Student: Third-harmonic generation and degenerate four-wave mixing drive a molecule at different combinations of frequencies. Why should one constant govern the low-frequency dispersion of both?

Lecturer: Because to second order the frequencies enter through a single combination, which we shall obtain in two ways. First the premises. Use atomic units, so that ħ = 1 and a frequency is an energy. Clamp the nuclei, and couple a uniform field F(t) along a fixed unit vector e to the dipole component μ along e:

H(t) = H₀ − μF(t).

H₀ and μ are real symmetric matrices in a finite basis, and there is no damping. The ground state |0⟩ of H₀ is nondegenerate and has energy zero. The excitation energies are Δₙ, the lowest being Δ₁. We follow the solution that grows out of the ground state and contains no free oscillation.

Student: A convention can put a different factor in front of each process. Which is yours?

Lecturer: Write F(t) = Σⱼ fⱼ with fⱼ = Fⱼ exp(−iωⱼt), the sum including the complex conjugate of each wave. Define the response coefficients by

⟨μ⟩ = μ₀ + Σⱼ α fⱼ + (1/2) Σⱼₖ β fⱼfₖ + (1/6) Σⱼₖₗ γ fⱼfₖfₗ + …,

each being a symmetric function of the frequencies of the waves it multiplies. The coefficient of f₁f₂f₃ is then γ(−ωσ; ω₁, ω₂, ω₃) itself, with ωσ = ω₁ + ω₂ + ω₃, and all processes share one static limit γ(0). Put ω₀ = −ωσ, so that the four frequencies sum to zero. We require |ω₁| + |ω₂| + |ω₃| < Δ₁, and O(ω⁴) refers to scaling all frequencies down together.

For a gas, γ∥ is the average of γ over all directions e in the molecular frame. Likewise β∥ is the average of 3β cos θ, where θ is the angle between e and a fixed molecular axis. The claim, for γ∥(0) ≠ 0, is

γ∥(−ωσ; ω₁, ω₂, ω₃) = γ∥(0)[1 + AωL² + O(ω⁴)],
ωL² = ωσ² + ω₁² + ω₂² + ω₃²,   (1)

with the same A for every process. For β∥ the same form holds with ω₃ left out and a constant A′ of its own. Inserting the arguments gives these values of ωL²/ω²:

dc Kerr effect, γ∥(−ω; ω, 0, 0): 2
degenerate four-wave mixing, γ∥(−ω; ω, −ω, ω): 4
field-induced second harmonic, γ∥(−2ω; ω, ω, 0): 6
third harmonic, γ∥(−3ω; ω, ω, ω): 12
Pockels effect, β∥(−ω; ω, 0): 2
second harmonic, β∥(−2ω; ω, ω): 6

In each entry, the Kerr effect included, all fields and the observed dipole are parallel.

Student: You are assuming a power series in the frequencies. Perturbation theory has the ground state among its intermediate states, and its denominator vanishes when two frequencies cancel, as they do in four-wave mixing.

Lecturer: Then the first route begins by removing that denominator. Write the wavefunction as ψ = exp(−i∫Q dt) φ, with φ = |0⟩ + χ and χ orthogonal to |0⟩. The Schrödinger equation becomes (H − i∂ₜ)φ = Qφ. Its component along |0⟩ gives Q = −F⟨0|μ|φ⟩. With P the projector on the excited states, the remaining components give

(H₀ − i∂ₜ)χ = F[Pμφ − ⟨0|μ|φ⟩χ].   (2)

The right side carries a factor F, so each order of χ follows from lower orders. A source oscillating as exp(−iΩt), where Ω is a sum of input frequencies, is divided by Δₙ − Ω, with n an excited state. The dipole is ⟨φ|μ|φ⟩/⟨φ|φ⟩, and the bra adds denominators Δₙ + Ω. Our frequency condition keeps all of them away from zero. So β and γ are rational functions with Taylor series about zero frequency.

Student: That series could still contain odd powers.

Lecturer: The matrices are real, so these rational functions are real at real frequencies. The field and the dipole are real too, so reversing all frequencies turns γ into its complex conjugate. Together these facts make γ even under reversal of all frequencies, and the odd orders vanish.

Student: Even so, symmetry in the three inputs allows two quadratic terms, ω₁² + ω₂² + ω₃² and ω₁ω₂ + ω₁ω₃ + ω₂ω₃. That makes two constants, and you promised one.

Lecturer: The missing relation comes from exchanging an input with the output. Normalise φ and call the result u. Since the norm of ψ is conserved, ψ = exp(−iS)u with a real phase S(t), and

Ku = Ṡu,   K = H − i∂ₜ.

A dot means a time derivative. Let curly brackets denote the long-time average, and define the quasi-energy W = {⟨u|K|u⟩}. A change of the field amplitudes changes it by

δW = −{⟨μ⟩δF} + {⟨δu|Ku⟩ + ⟨u|Kδu⟩}.

Now ⟨u|Kδu⟩ = ⟨Ku|δu⟩ − i d⟨u|δu⟩/dt. At each order in the field, ⟨u|δu⟩ is a finite sum of oscillating exponentials and constants, so its time derivative averages to zero. What remains of the second bracket is {Ṡ δ⟨u|u⟩}, which vanishes because u stays normalised. Hence

δW = −{⟨μ⟩δF}.   (3)

Student: But the output is something the molecule produces. How can it be exchanged with a field that I apply?

Lecturer: Apply a fourth wave, with amplitude F₀ and frequency ω₀ = −ωσ, and treat amplitudes and their conjugates as independent variables. By (3), −∂W/∂F₀ is the time average of ⟨μ⟩exp(iωσt), which is the amplitude of the dipole at ωσ. Differentiating with respect to the other three amplitudes picks out the coefficient of F₁F₂F₃:

γ(−ωσ; ω₁, ω₂, ω₃) = −∂⁴W/∂F₀∂F₁∂F₂∂F₃ at zero field.   (4)

The four waves enter H in the same way, and mixed derivatives commute. So γ is unchanged by all 24 permutations of ω₀, ω₁, ω₂, ω₃. This is full permutation symmetry for parallel fields.

Student: Those four frequencies are not independent. Can you still argue with symmetric polynomials?

Lecturer: Yes. Take the quadratic term of the Taylor series, regard it as a polynomial in four variables, and average it over the 24 permutations. On the plane where the frequencies sum to zero this changes none of its values, by (4). The averaged polynomial is symmetric, so it has the form aωL² + bs₂, where s₂ is the sum of the six products ωⱼωₖ with j < k. On that plane

0 = (ω₀ + ω₁ + ω₂ + ω₃)² = ωL² + 2s₂.

The quadratic term is therefore CωL² with C = a − b/2, and

γ = γ(0) + CωL² + O(ω⁴).   (5)

C is a Taylor coefficient of one function, and the processes are different lines through the origin of its arguments. So C is the same for all of them. The average over e is linear and does not involve the frequencies; it gives (1), with A equal to the average of C divided by γ∥(0). For β, take the third derivative of W and three frequencies that sum to zero, and the same steps apply.

Student: Does ωL² also suffice at fourth order?

Lecturer: By the fundamental theorem on symmetric polynomials, each order is a polynomial in the four elementary symmetric polynomials. The first of these vanishes on our plane, which leaves two terms of degree four, s₂² and the product of all four frequencies:

γ = γ(0) + CωL² + B(ωL²)² + B′ω₀ω₁ω₂ω₃ + O(ω⁶).   (6)

The product is zero for the Kerr effect and the field-induced second harmonic, ω⁴ for four-wave mixing and −3ω⁴ for the third harmonic. So a second combination enters unless B′ = 0.

Student: That argument rests on W, and it gives no formula for C. Can you reach the result without the quasi-energy and without permuting anything?

Lecturer: That is the second route. We stay in the time domain, keep the field strength finite, and expand in the slowness of the field. Let |n⟩ now denote the eigenvectors of H₀ − μF at the instantaneous value of F, with eigenvalues Uₙ(F). By Rellich's theorem on a real symmetric matrix that depends linearly on one parameter, they can be chosen real and analytic in F. For small enough F the gaps Dₙ = Uₙ − U₀ stay positive.

Define dₙₘ = ⟨n|∂m/∂F⟩, which is real. Differentiating the eigenvalue equation of the ground state and projecting on |n⟩ gives dₙ₀ = μₙ₀/Dₙ, where μₙ₀ = ⟨n|μ|0⟩ depends on F. With ψ = Σₙ cₙ|n⟩, the Schrödinger equation reads

iċₙ = Uₙcₙ − iḞ Σₘ dₙₘcₘ.

For the ratios rₙ = cₙ/c₀, with r₀ = 1, this becomes

Dₙrₙ = i[ṙₙ + Ḟ Σₘ (dₙₘ − rₙd₀ₘ)rₘ],   n ≥ 1.   (7)

Solve it by iteration, counting time derivatives. With no derivative the excited amplitudes vanish. With one derivative,

rₙ = iḞμₙ₀/Dₙ².

In (7) every time derivative comes with a factor i, and everything else is real. Terms with an odd number of derivatives are therefore imaginary, and those with an even number are real. It follows that |rₙ|² equals Ḟ²μₙ₀²/Dₙ⁴ plus terms with four or more derivatives.

Student: You need the dipole through two derivatives, and it is linear in rₙ. You have stopped the amplitudes one order too early.

Lecturer: The energy is quadratic in them, and it will give us the dipole. With sums over the excited states,

⟨H⟩ = U₀ + Σₙ Dₙ|rₙ|²/(1 + Σₙ |rₙ|²) = U₀(F) + (1/2)M(F)Ḟ² + …,

M(F) = 2 Σₙ μₙ₀²/Dₙ³,   (8)

where the omitted terms have at least four derivatives. Ehrenfest's theorem gives the energy balance d⟨H⟩/dt = ⟨∂H/∂t⟩ = −⟨μ⟩Ḟ. With primes on U₀ and M for derivatives with respect to F,

−⟨μ⟩Ḟ = U₀′Ḟ + MḞF̈ + (1/2)M′Ḟ³ + ….

Divide by Ḟ; at instants where Ḟ = 0 the result follows by continuity:

⟨μ⟩ = −U₀′ − MF̈ − (1/2)M′Ḟ² + terms with four or more derivatives.   (9)

Student: I see no ωL² there.

Lecturer: Expand the two static functions in the field:

−U₀′ = μ₀ + α(0)F + β(0)F²/2 + γ(0)F³/6 + …,
M = M₀ + M₁F + M₂F²/2 + ….

The part of (9) that is quadratic in the field is β(0)F²/2 − M₁(FF̈ + Ḟ²/2). Each time derivative multiplies fⱼ by −iωⱼ. So the coefficient of f₁f₂ is −(ω₁² + ω₂²) in FF̈ and −ω₁ω₂ in Ḟ²/2, and

β = β(0) + M₁(ω₁² + ω₂² + ω₁ω₂) + O(ω⁴)
= β(0) + (M₁/2)ωL² + O(ω⁴).   (10)

The cubic part is γ(0)F³/6 − (M₂/2)(F²F̈ + FḞ²). The coefficient of f₁f₂f₃ is −2(ω₁² + ω₂² + ω₃²) in F²F̈ and −2(ω₁ω₂ + ω₁ω₃ + ω₂ω₃) in FḞ². Hence

γ = γ(0) + M₂(ω₁² + ω₂² + ω₃² + ω₁ω₂ + ω₁ω₃ + ω₂ω₃) + O(ω⁴)
= γ(0) + (M₂/2)ωL² + O(ω⁴).   (11)

The last step is the expansion of ωσ² = (ω₁ + ω₂ + ω₃)². Your two quadratic terms are both present, but they have equal coefficients, because F²F̈ and FḞ² descend from the single term F²Ḟ² in the energy.

Averaging over e gives (1) again, and now with the constants:

A = M₂∥/[2γ∥(0)],   A′ = M₁∥/[2β∥(0)],   (12)

where M₂ is averaged like γ and M₁ like β.

Student: An expansion in slowness need not converge. May you rearrange it in powers of the field? And what is M physically?

Lecturer: At a fixed order in the field, (7) says that (Δₙ − i∂ₜ)rₙ equals a source built from lower orders. The iteration then expands 1/(Δₙ − Ω) as a geometric series in Ω/Δₙ. Through third order in the field, our frequency condition makes each such series converge.

As for M, add a weak wave to a static field F in (9). The linear polarisability in that static field is −U₀″ + M(F)ω² + O(ω⁴). So the first and second field derivatives of its ω² coefficient fix the leading dispersion of every β process and every γ process.

Student: Then compare the third harmonic with four-wave mixing for a process gas such as CH₄.

Lecturer: Let T(ω) and V(ω) be the fractional changes γ∥/γ∥(0) − 1 for the third harmonic and for four-wave mixing. For any molecule that meets the premises, (1) gives

T = 12Aω² + O(ω⁴),   V = 4Aω² + O(ω⁴).

If A ≠ 0, then T/V tends to 3 at low frequency. Also, the third harmonic at ω and four-wave mixing at √3 ω have the same ωL². By (6), with B′ averaged over e,

T(ω) − V(√3 ω) = −12B′ω⁴/γ∥(0) + O(ω⁶).   (13)

Student: Show me that with the full frequency dependence kept, so that the expansion has something to be compared with.

Lecturer: Take a model molecule; its numbers belong to the model and not to CH₄. It has a ground state, three degenerate states at Δ₁, one for each Cartesian axis, and an upper state at Δ₂. The dipole component along an axis joins the ground state to that axis's state with matrix element p, and that state to the upper one with matrix element q. All other elements vanish. The assumed parameters, in atomic units, are Δ₁ = 0.4, Δ₂ = 0.5, p = 1.5 and q = 2.5.

For any e, one combination of the degenerate states is coupled, so the problem is a three-level ladder and γ∥ = γ. Calling the two components of χ x and y, we get from (2)

(Δ₁ − i∂ₜ)x = F(p + qy − px²),
(Δ₂ − i∂ₜ)y = F(qx − pxy),
⟨μ⟩ = 2 Re(px + qx*y)/(1 + |x|² + |y|²).

Put g(ω) = 1/(Δ₁ − ω) and h(ω) = 1/(Δ₂ − ω). In first order, x has the coefficient pg(ω₁) for each wave. In second order, y has pq g(ω₁)h(ω₁ + ω₂) for each ordered pair. In third order, x has g(ωσ)g(ω₁)[pq²h(ω₁ + ω₂) − p³g(ω₂)] for each ordered triple. Collecting the third-order dipole gives

γ = Σ [g(ωσ) + g(−ω₃)] g(ω₁) [p²q²h(ω₁ + ω₂) − p⁴g(ω₂)].   (14)

The sum has twelve terms: the six orders of ω₁, ω₂, ω₃, each taken as it stands and with all signs reversed. Its Taylor expansion has the form (5), with

γ(0) = 24[p²q²/(Δ₁²Δ₂) − p⁴/Δ₁³],
C = [p²q²/(Δ₁²Δ₂)] [14/Δ₁² + 8/(Δ₁Δ₂) + 8/Δ₂²] − 20p⁴/Δ₁⁵.

In atomic units γ(0) = 2320 and A = C/γ(0) = 7.822.

Student: And the second route, which should need no frequency at all?

Lecturer: Diagonalise the 3 × 3 matrix H₀ − μF at static field and form M from (8). A central second difference with a field step of 0.0001 gives M₂ = 3.630 × 10⁴, and (12) gives A = 7.822, all in atomic units. The two routes agree.

The plot below shows the fractional change γ/γ(0) − 1 from the full expression (14) for the four γ processes in this model, each against its own ωL², together with the straight line AωL² for A = 7.822 in atomic units. All four curves leave the origin along that line, as (1) requires. At larger ωL² the higher orders lift them above it, though they stay closer to one another than to the line.

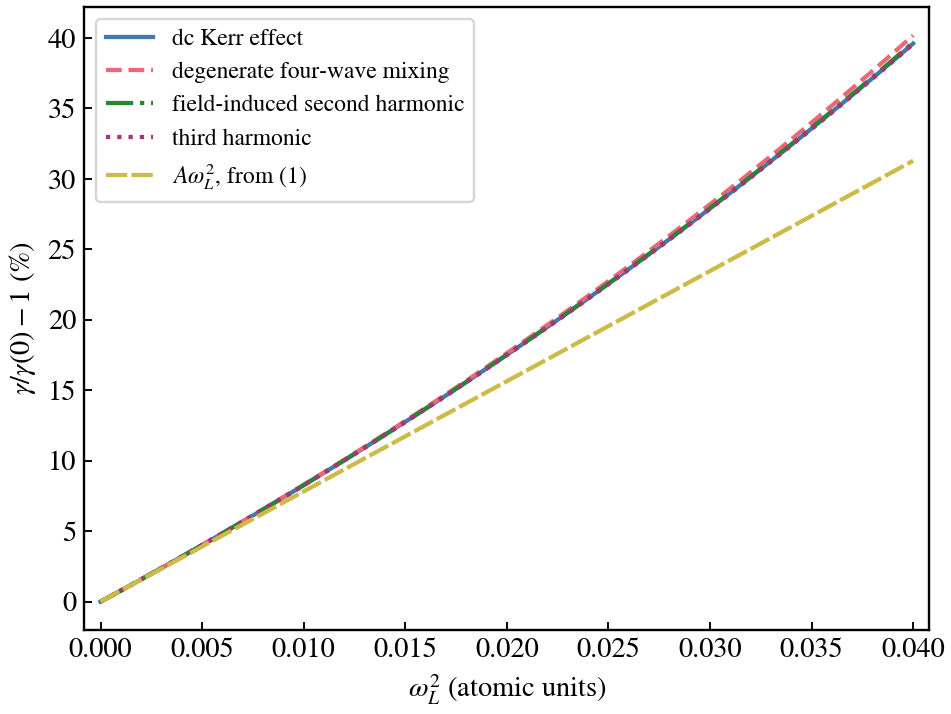

Here are T and V from the full expression (14), in percent, with the predictions of (1) in brackets:

ω = 0.01: T = 0.9447 (0.9386), V = 0.3136 (0.3129), T/V = 3.012
ω = 0.02: T = 3.853 (3.755), V = 1.263 (1.252), T/V = 3.050
ω = 0.04: T = 16.72 (15.02), V = 5.196 (5.006), T/V = 3.217

The ratio approaches 3 as ω falls. At ω = 0.01 the difference T(ω) − V(√3 ω), as a plain fraction, is −4.58 × 10⁻⁶. The leading term of (13), with B′ taken from the fourth-order expansion of (14), is −4.55 × 10⁻⁶.

Student: Then separate the premises. What does each route assume?

Lecturer: The first route uses three properties of γ. It has a Taylor series at zero frequency, which came from the gap above a nondegenerate ground state. It has full permutation symmetry, which came from a Hermitian Hamiltonian through (3) and from giving all four waves the same direction. It is even in the frequencies, which came from the real matrices. Evenness is needed to remove the cubic term; a symmetric linear term is proportional to the sum of the four frequencies and vanishes anyway. Any function with these three properties obeys (5) and (6), whatever dynamics produced it, and the properties leave the value of C open.

The second route uses a ground state that stays separated from the others over a range of static fields, real instantaneous eigenvectors, and the solution of (7) that follows the field. It also uses the energy balance: all the work done by the field stays in ⟨H⟩, and the dipole doing that work is the component we observe. It assumes neither a quasi-energy nor any exchange of output and input. That exchange symmetry comes out, through second order, in (10) and (11), together with the value C = M₂/2.

Student: And what do they share?

Lecturer: Clamped nuclei, so that A describes the electronic response; dipole coupling in a finite basis with no damping; parallel fields; and input frequencies whose magnitudes sum to less than Δ₁. Both average over orientations with weights that are independent of field and frequency. Finally, dividing out the static value to define A or A′ requires that value to be nonzero, while the additive forms (5), (10) and (11) hold without that condition.